# Which exchange couplings set the ordering temperature?

A model ferrimagnet has spins 5/2 on A sites and 7/2 on B sites, with couplings $zJ_{AA}=12.1$, $zJ_{BB}=0.97$ and $zJ_{AB}=-2.6$ meV. In mean-field theory its ordering temperature $T_c$ is the larger root of

$$(T-M_{AA})(T-M_{BB})=P,$$

where $M_{AA}\propto(1-x)\,zJ_{AA}$, $M_{BB}\propto x\,zJ_{BB}$ and $P\propto x(1-x)(zJ_{AB})^2$.

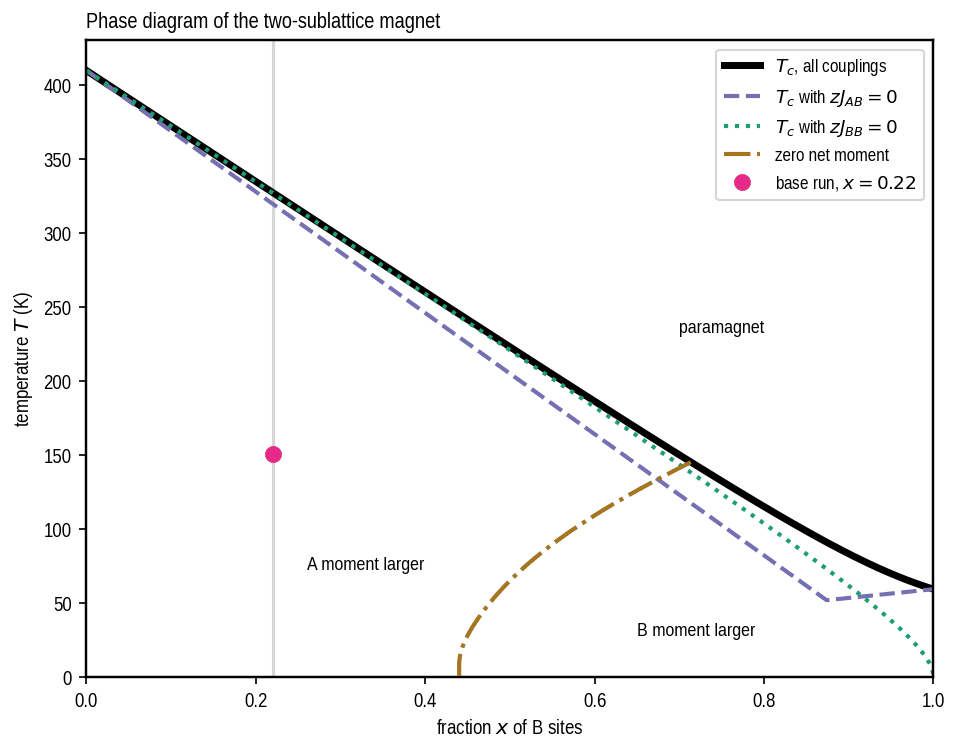

## Exercise

**(a)** You accept an error of 10 K in $T_c$, relative to the full model. Divide the composition axis into ranges according to which of $zJ_{AB}$ and $zJ_{BB}$ must be kept. Is there a range where both can be dropped together?

**(b)** Halve $|zJ_{AB}|$. Estimate how far $T_c$ falls at the composition of the kink in the dashed curve, and at the grey line.

## Solution

**(a)** Measure vertical distances from the black curve; 10 K is one fifth of a tick interval.

The dashed curve reaches that distance near $x=0.3$ and comes back within it only near $x=0.96$. The dotted curve stays within it up to about $x=0.78$, then falls away, since pure B has no other coupling to order it.

| Range of $x$ | Must be kept besides $zJ_{AA}$ |
|---|---|
| 0 to 0.3 | neither |
| 0.3 to 0.78 | $zJ_{AB}$ |
| 0.78 to 0.96 | both |
| 0.96 to 1 | $zJ_{BB}$ |

In the first range both can go together. Left of its kink the dashed line is $M_{AA}$ alone, so it already contains no $zJ_{BB}$.

**(b)** Let $s$ be the height of the black curve above the dashed one, and $\Delta=|M_{AA}-M_{BB}|$. The equation for $T_c$ becomes

$$s(s+\Delta)=P.$$

*At the kink*, the two sublattices would order at the same temperature on their own, so $\Delta=0$ and $s=\sqrt{P}$, which is linear in $|zJ_{AB}|$. Go straight up from the kink to the black curve: the gap is about 40 K. Halving the coupling halves it, and $T_c$ falls by about 20 K.

*At the grey line*, the dashed curve gives $M_{AA}\approx320$ K. The right-hand end of the black curve, scaled by $x=0.22$, gives $M_{BB}\approx0.22\times59\approx13$ K. Hence $\Delta\approx307$ K, far larger than the gap of about 8 K, and $s\approx P/\Delta$. This is quadratic: halving the coupling leaves about 2 K, so $T_c$ falls by only 6 K.

The same coupling thus acts as a small second-order correction in A-rich compositions and as a first-order effect at the kink, where it supplies over 40 % of $T_c$. The gap between the black and dashed curves is also widest there, so at no other composition does removing $zJ_{AB}$ altogether cost more kelvin. A measured $T_c$ could not give the sign of $zJ_{AB}$ at any composition, because only the square enters $P$.

Time and hardware: the run behind this took 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
